# Olver's error bound for the Liouville–Green approximation at a centrifugal barrier

The Liouville–Green (LG, or WKB) approximation to $w''=(f+g)\,w$ is built from $f$ alone. Olver's theorem bounds its relative error by one integral that contains both $f$ and $g$, so the bound depends on how the coefficient is split between them. This page proves the bound and evaluates it for the radial Schrödinger equation near $r=0$, with and without the Langer splitting. In the smallest model, the bare centrifugal term, the solutions are two power laws, and both the error and its bound are elementary functions.

## 1. Conventions and theorem

Let $f$ be real, twice continuously differentiable and free of zeros on an open interval, which may be infinite. Let $g$ be real and continuous there. A prime denotes the derivative with respect to the independent variable, $x$ or $r$. Define the amplitude $y$, the LG variable $\xi$ and the error-control function $F$ by

$$
y=|f|^{-1/4},\qquad \xi=\int |f|^{1/2}\,dx,\qquad F=\int\left(y\,y''-g\,y^2\right)dx. \tag{1}
$$

Choose a reference point $x_0$ in the interval or at one of its ends. The total variation of $F$ between $x_0$ and $x$ is

$$
V=\left|\int_{x_0}^{x}|F'(\tilde x)|\,d\tilde x\right|,
$$

and the theorem assumes that it is finite. Where $F$ is monotonic, $V=|F(x)-F(x_0)|$. Otherwise the rises and falls of $F$ are added, each with a positive sign.

**Case $f>0$.** The equation has solutions

$$
w_\pm=y\,e^{\pm\xi}\,(1+\varepsilon_\pm),\qquad |\varepsilon_\pm|\le e^{V/2}-1, \tag{2}
$$

where the bound holds at $x\ge x_0$ for $w_+$ and at $x\le x_0$ for $w_-$. Each solution is thus followed from its own reference point in the direction in which its exponential grows.

**Case $f<0$.** The equation has solutions

$$
w_\pm=y\,e^{\pm i\xi}\,(1+\varepsilon_\pm),\qquad |\varepsilon_\pm|\le e^{V}-1, \tag{3}
$$

where the bound holds on both sides of $x_0$.

In both cases $\varepsilon_\pm$ and $d\varepsilon_\pm/d\xi$ vanish at $x_0$, as limits if $x_0$ is an end of the interval. The LG approximation is the expression with $\varepsilon_\pm$ set to zero, and "error" below means $\varepsilon_\pm$.

## 2. Proof

**Change of variable.** Put $w=y\,W(\xi)$ and let a dot denote $d/d\xi$. Since $\xi'=y^{-2}$, the terms in $\dot W$ cancel in the second derivative, which is $w''=y''W+y^{-3}\ddot W$. With $\sigma$ the sign of $f$, the equation becomes

$$
\ddot W=(\sigma+\psi)\,W,\qquad \psi=g\,y^4-y^3y''=-\frac{dF}{d\xi}. \tag{4}
$$

The LG approximation amounts to dropping $\psi$, and $V$ is the integral of $|\psi|$ over $\xi$.

**Integral equation.** Write $W=e^{\mu\xi}(1+\varepsilon)$, with $\mu=1$ for $f>0$ and $\mu=i$ for $f<0$, so that $\mu^2=\sigma$. Then

$$
\ddot\varepsilon+2\mu\dot\varepsilon=\psi\,(1+\varepsilon).
$$

Two integrations from $\xi_0=\xi(x_0)$, with $\varepsilon=\dot\varepsilon=0$ there, give

$$
\varepsilon(\xi)=\int_{\xi_0}^{\xi}K(\xi-v)\,\psi(v)\,[1+\varepsilon(v)]\,dv,\qquad K(\tau)=\frac{1-e^{-2\mu\tau}}{2\mu}. \tag{5}
$$

For $\mu=1$ and $\tau\ge0$ the kernel lies between $0$ and $1/2$. For $\mu=i$ it equals $e^{-i\tau}\sin\tau$, whose modulus is at most $1$ for either sign of $\tau$. Hence $|K|\le k$, with $k=1/2$ for $f>0$ and $k=1$ for $f<0$. These two values produce the two exponents in (2) and (3).

**Iteration.** Start from $h_0=1$ and define

$$
h_{n+1}(\xi)=\int_{\xi_0}^{\xi}K(\xi-v)\,\psi(v)\,h_n(v)\,dv .
$$

Because $dV=|\psi|\,dv$, the estimate $|h_n|\le (kV)^n/n!$ implies

$$
|h_{n+1}|\le\int_0^V k\,\frac{(k\tilde V)^n}{n!}\,d\tilde V=\frac{(kV)^{n+1}}{(n+1)!},
$$

so it holds for all $n$ by induction. The series $\varepsilon=h_1+h_2+\dots$ therefore converges uniformly wherever $V$ is bounded, also when $\xi_0=-\infty$. Its sum solves (5) and satisfies

$$
|\varepsilon|\le e^{kV}-1,\qquad |\varepsilon-h_1|\le e^{kV}-1-kV. \tag{6}
$$

Differentiating (5) gives $|\dot\varepsilon|\le(e^{kV}-1)/k$, so $\dot\varepsilon$ vanishes at $x_0$ as required. This proves the statements for $w_+$. The substitution $\xi\to-\xi$ proves them for $w_-$.

## 3. The radial equation and its splittings

Consider a carrier of effective mass $m$ in an isotropic parabolic band of a model semiconductor. It moves with energy $E$ in the central potential $U(r)$ of a defect. Write its envelope function as $u(r)/r$ times a spherical harmonic of degree $l$. Then

$$
u''=\left[\frac{l(l+1)}{r^2}+Q(r)\right]u,\qquad Q=\frac{2m\,(U-E)}{\hbar^2}.
$$

Set $\nu=l+\tfrac12$, so that $l(l+1)=\nu^2-\tfrac14$. A parameter $\lambda>0$ labels a family of splittings of this one equation:

$$
f=\frac{\lambda^2}{r^2}+Q,\qquad g=\frac{\nu^2-\frac14-\lambda^2}{r^2}. \tag{7}
$$

Two members of the family are compared below.

- The **plain splitting** has $\lambda^2=l(l+1)$ and $g=0$. It requires $l\ge1$, since $\lambda$ is to be positive.
- The **Langer splitting** has $\lambda=\nu$ and $g=-1/(4r^2)$. It is defined for all $l\ge0$.

To evaluate $F$, put $z=(\lambda^2+r^2Q)^{-1/4}$ in a region where $f>0$. Then $y=r^{1/2}z$ and $y\,y''=z\,(rz')'-z^2/(4r)$. Subtracting $g\,y^2$ leaves

$$
F'=z\,(r z')'+\left(\lambda^2-\nu^2\right)\frac{z^2}{r}. \tag{8}
$$

Suppose that $r^2Q$ is twice continuously differentiable up to $r=0$ and vanishes there. Constant and Coulomb potentials meet this condition. Near the origin $f$ is then positive, and $z$, $z'$ and $z''$ are bounded. The first term of (8) is bounded, while the second behaves as $(\lambda^2-\nu^2)/(\lambda r)$, whose integral diverges logarithmically unless its coefficient is zero.

Within the family (7), the variation of $F$ measured from $r=0$ is therefore finite if and only if $\lambda=\nu$. The Langer splitting is the member for which the origin can serve as the reference point.

## 4. The smallest model: the bare centrifugal term

### Solutions and bound

Take $Q=0$, so that

$$
u''=\frac{\nu^2-\frac14}{r^2}\,u .
$$

The solutions are spanned by $r^{1/2+\nu}=r^{l+1}$ and $r^{1/2-\nu}=r^{-l}$. Choose a reference radius $r_0>0$ and let $t=\ln(r/r_0)\ge0$. Equation (1) gives $y=(r/\lambda)^{1/2}$ and $\xi=\lambda t$, so the LG approximations are proportional to $r^{1/2\pm\lambda}$.

Here $z$ is constant, and (8) and (4) reduce to

$$
F'=\frac{\lambda^2-\nu^2}{\lambda r},\qquad \psi=\frac{\nu^2-\lambda^2}{\lambda^2},\qquad V=\frac{|\nu^2-\lambda^2|}{\lambda}\,t. \tag{9}
$$

To find the error, divide a general combination of the two solutions by $r^{1/2+\lambda}$. The quotient is a combination of $e^{(\nu-\lambda)t}$ and $e^{-(\nu+\lambda)t}$. The conditions $\varepsilon_+=0$ and $d\varepsilon_+/dt=0$ at $t=0$ fix both coefficients:

$$
1+\varepsilon_+=\frac{\nu+\lambda}{2\nu}\,e^{(\nu-\lambda)t}+\frac{\nu-\lambda}{2\nu}\,e^{-(\nu+\lambda)t}. \tag{10}
$$

### With the Langer splitting

For $\lambda=\nu$, equation (9) gives $V=0$, and the theorem forces $\varepsilon_+=0$. Equation (10) agrees, since its first term becomes $1$ and its second vanishes. The LG approximations are then $r^{l+1}$ and $r^{-l}$, the solutions themselves. In (1), the term $-g\,y^2=1/(4\nu r)$ has cancelled the term $y\,y''=-1/(4\nu r)$.

### With the plain splitting

Now $\nu^2-\lambda^2=1/4$ and $V=t/(4\lambda)$, and the general bound (2) reads

$$
|\varepsilon_+|\le\left(\frac{r}{r_0}\right)^{1/(8\lambda)}-1. \tag{11}
$$

The closed form confirms this without the theorem. The derivative of (10) with respect to $t$ is $[e^{(\nu-\lambda)t}-e^{-(\nu+\lambda)t}]/(8\nu)$, which is not negative, so $\varepsilon_+\ge0$. The two coefficients in (10) are positive and add up to $1$, so $1+\varepsilon_+\le e^{(\nu-\lambda)t}$. Finally, $\nu>\lambda$ gives

$$
\nu-\lambda=\frac{1}{4(\nu+\lambda)}<\frac{1}{8\lambda},
$$

and (11) follows.

For $l=1$ we have $\nu=3/2$ and $\lambda=\sqrt2$. The growing LG approximation has the power 1.914 in place of $2$. At large $r/r_0$, the quantity $1+\varepsilon_+$ grows with the exponent 0.0858, against 0.0884 in the bound. Equations (9) to (11) give:

| $r/r_0$ | $V$ | error $\varepsilon_+$ | bound $e^{V/2}-1$ | error / bound |
|---|---|---|---|---|
| 2 | 0.123 | 0.0347 | 0.0632 | 0.549 |
| 10 | 0.407 | 0.184 | 0.226 | 0.813 |
| 100 | 0.814 | 0.442 | 0.502 | 0.880 |
| 10000 | 1.63 | 1.14 | 1.26 | 0.907 |

Close to the reference point the error starts as $t^2/8$, whereas the bound starts as $t/(8\lambda)$. The difference arises because $K(0)=0$, while the proof replaces $K$ by $1/2$ throughout.

As $r_0\to0$ at fixed $r$, both the error and the bound diverge. No choice of solution makes the error vanish at the origin. A nonzero solution divided by $r^{1/2+\lambda}$ is a combination of $r^{\nu-\lambda}$ and $r^{-\nu-\lambda}$. At the origin it tends to zero or grows without limit, so it cannot tend to $1$.

### The model attains the bound in a limit

Keep the plain splitting, fix $V$ by choosing $t=4\lambda V$, and let $l$ grow. The first exponent in (10) becomes

$$
(\nu-\lambda)\,t=\frac{\lambda}{\nu+\lambda}\,V\;\longrightarrow\;\frac V2 .
$$

The first coefficient tends to $1$ and the second term tends to $0$, so

$$
\varepsilon_+\longrightarrow e^{V/2}-1\qquad(l\to\infty,\ V\text{ fixed}).
$$

At $V$ = 1 the error is 0.5782 for $l=1$, 0.6360 for $l=3$ and 0.6473 for $l=10$. The bound is 0.6487. Since the limit holds for every $V>0$, no smaller function of $V$ can replace $e^{V/2}-1$ in the general statement (2).

## 5. The centrifugal term at a finite binding energy

### The error-control function

A constant $Q$ makes the Langer error nonzero and keeps the model solvable. Take $U=0$ and $E=-E_b<0$, which describes the tail of a bound state outside the core of a short-range defect. Then $Q=\kappa^2$ with $\kappa=\sqrt{2mE_b}/\hbar$. For an assumed mass of 0.2 electron masses and an assumed binding energy of 50 meV, the model's unit of length is $1/\kappa$ = 1.95 nm. In the variable $x=\kappa r$ the equation is

$$
u''=\left[1+\frac{l(l+1)}{x^2}\right]u,
$$

which we solve on the whole half-line $x>0$.

With $f=1+\lambda^2/x^2$ and $S=\sqrt{x^2+\lambda^2}$,

$$
y=\sqrt{\frac xS},\qquad \xi=S-\lambda\,\operatorname{arsinh}\frac{\lambda}{x}.
$$

The constant in $\xi$ is chosen so that $\xi-x\to0$ at infinity, where also $y\to1$. Inserting $z=S^{-1/2}$ in (8) gives

$$
F'=\frac{x\,(x^2-4\lambda^2)}{4S^5}+\frac{\lambda^2-\nu^2}{xS}.
$$

With $p=\lambda/S$, the integral that vanishes at infinity is

$$
F=\frac{5p^3-3p}{12\lambda}+\frac{\nu^2-\lambda^2}{\lambda}\,\operatorname{arsinh}\frac{\lambda}{x}. \tag{12}
$$

We first take $x_0=\infty$, which is an admissible reference point for both splittings.

**Plain splitting.** The two terms of $F'$ combine to $-\lambda^2(6x^2+\lambda^2)/(4xS^5)$, which is negative. Hence $F$ is monotonic and $V=F(x)$. This variation falls as $\lambda^2/(2x^3)$ at large $x$ and diverges logarithmically at the origin.

**Langer splitting.** The second term of (12) is absent. The function $F$ falls from $1/(6\nu)$ at the origin to its minimum $-1/(6\sqrt5\,\nu)$ at $x=2\nu$, and then rises to zero. Adding the two stretches gives

$$
V=\begin{cases}-F(x), & x\ge2\nu,\\[4pt] F(x)+\dfrac{1}{3\sqrt5\,\nu}, & x\le2\nu.\end{cases}
$$

This variation falls as $1/(4x)$ at large $x$. Over the whole half-line it has the finite value

$$
V_{\rm tot}=\frac{1}{6\nu}\left(1+\frac{2}{\sqrt5}\right). \tag{13}
$$

With the Langer splitting, both LG solutions therefore have errors of at most $e^{V_{\rm tot}/2}-1$ at all $x>0$ and for all $l\ge0$. The reference point is the origin for $w_+$ and infinity for $w_-$.

### The decaying solution for $l=1$

Substitution shows that $e^{-x}(1+1/x)$ solves $u''=(1+2/x^2)\,u$. Its ratio to $y\,e^{-\xi}$ tends to $1$ at infinity, so it is the solution $w_-$ of the theorem for either splitting. Its error is

$$
\varepsilon_-=\left(1+\frac1x\right)\sqrt{\frac Sx}\;e^{\xi-x}-1, \tag{14}
$$

with $\lambda=\sqrt2$ for the plain splitting and $\lambda=3/2$ for the Langer splitting.

| $x$ | plain: $\varepsilon_-$ | plain: bound | Langer: $\varepsilon_-$ | Langer: bound |
|---|---|---|---|---|
| 10 | 4.27 × 10⁻⁴ | 4.86 × 10⁻⁴ | −0.0114 | 0.0120 |
| 1 | 0.0820 | 0.116 | −0.00156 | 0.0622 |
| 0.1 | 0.367 | 0.424 | 0.0543 | 0.110 |
| 0.001 | 1.03 | 1.14 | 0.0563 | 0.111 |

Each error in the table is smaller in modulus than its bound. In the first row the plain splitting has the smaller error, and in the other three rows the Langer splitting has.

The modulus of the error $\varepsilon_-$ from (14) is plotted against $x$ together with its bound $e^{V/2}-1$, for both splittings at $l=1$ and with the reference point at infinity. The plain error is the smaller one at large $x$ but keeps growing toward the origin, where the Langer error and its bound level off. The dip in the Langer error near $x=1$ marks a change of sign of $\varepsilon_-$, and the flat step in its bound lies at $x=2\nu$, where $F'$ vanishes.

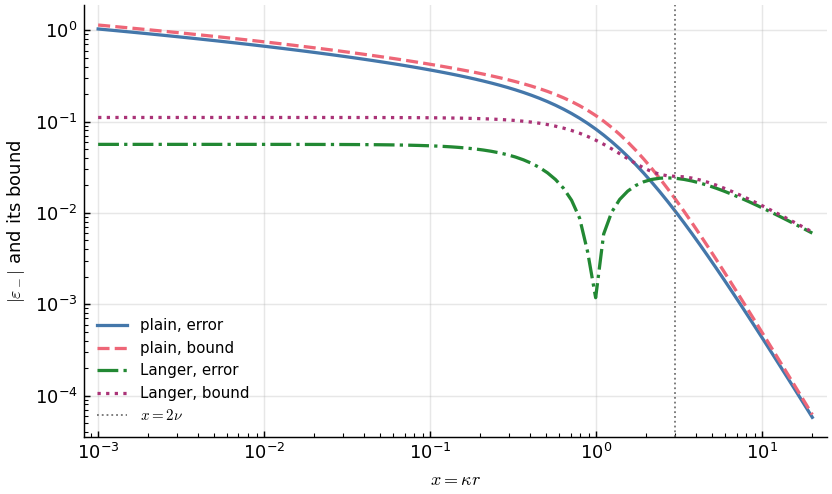

As $x\to0$, equation (14) takes the form

$$
1+\varepsilon_-\simeq\sqrt\lambda\left(\frac{e}{2\lambda}\right)^{\lambda}x^{\lambda-3/2}.
$$

For $\lambda=\sqrt2$ this diverges, with the same exponent $\nu-\lambda$ in $1/x$ that governs (10). For $\lambda=3/2$ the power of $x$ drops out, and the error tends to

$$
\varepsilon_*=\frac{e^{3/2}}{3\sqrt2}-1.
$$

Its value is 0.0563, and the bound from (13) is 0.111.

### The regular solution for $l=1$

With the Langer splitting, $y\,e^{\xi}$ behaves as $\sqrt2\,e^{3/2}x^2/9$ at the origin. The solution with the same leading term is

$$
w_+=\frac{\sqrt2\,e^{3/2}}{3}\left(\cosh x-\frac{\sinh x}{x}\right).
$$

At infinity $w_+e^{-x}\to e^{3/2}/(3\sqrt2)$. The error $\varepsilon_+$ thus runs from $0$ at the origin to the same value $\varepsilon_*$ at infinity.

The gap between $\varepsilon_*$ and its bound can be traced in the iteration. As $\xi\to\infty$ the kernel in (5) tends to $1/2$ at each fixed $v$. Since $|\psi|$ is integrable, dominated convergence gives

$$
h_1\longrightarrow\frac12\int_{-\infty}^{\infty}\psi\,d\xi=\frac{F(0)-F(\infty)}{2}=\frac{1}{12\nu}.
$$

For $l=1$ this is 0.0556, whereas $V_{\rm tot}/2$ is 0.105. The two differ by the factor $1+2/\sqrt5$ because $\psi$ changes sign at $x=2\nu$. The contributions from the two sides partly cancel in $h_1$, but they add in $V$. The remainder $\varepsilon_*-h_1$ is 7.89 × 10⁻⁴, within the limit of 0.00574 set by the second inequality in (6).

## 6. The oscillatory case

The model of section 4 also has a version with $f<0$. Take $E=0$ and an attractive potential $U=-\hbar^2[l(l+1)+b^2]/(2mr^2)$ with $b>1/2$. The radial equation becomes

$$
u''=-\frac{b^2}{r^2}\,u,
$$

with solutions $r^{1/2\pm i\eta}$, where $\eta=\sqrt{b^2-1/4}$.

The Langer splitting again puts $g=-1/(4r^2)$, which leaves $f=-\eta^2/r^2$. Equation (1) gives $F'=0$, and the LG approximations coincide with the solutions.

The plain splitting has $f=-b^2/r^2$ and $g=0$. With $t=\ln(r/r_0)\ge0$ as before, it gives $\xi=bt$, $\psi=1/(4b^2)$ and $V=t/(4b)$. The solution that meets the conditions at $r_0$ has

$$
1+\varepsilon_+=e^{-ibt}\left(\cos\eta t+i\,\frac b\eta\,\sin\eta t\right). \tag{15}
$$

Take an assumed strength $b$ = 2 and evaluate (15) at $\xi=\pi/2$. There $r/r_0$ = 2.19 and $V=\pi/(8b^2)$ = 0.0982. The modulus of the error is 0.0590, which is below the bound $e^V-1$ = 0.103 of (3). It is above $e^{V/2}-1$ = 0.0503. The factor $1/2$ in the exponent of (2) therefore cannot be carried over to $f<0$.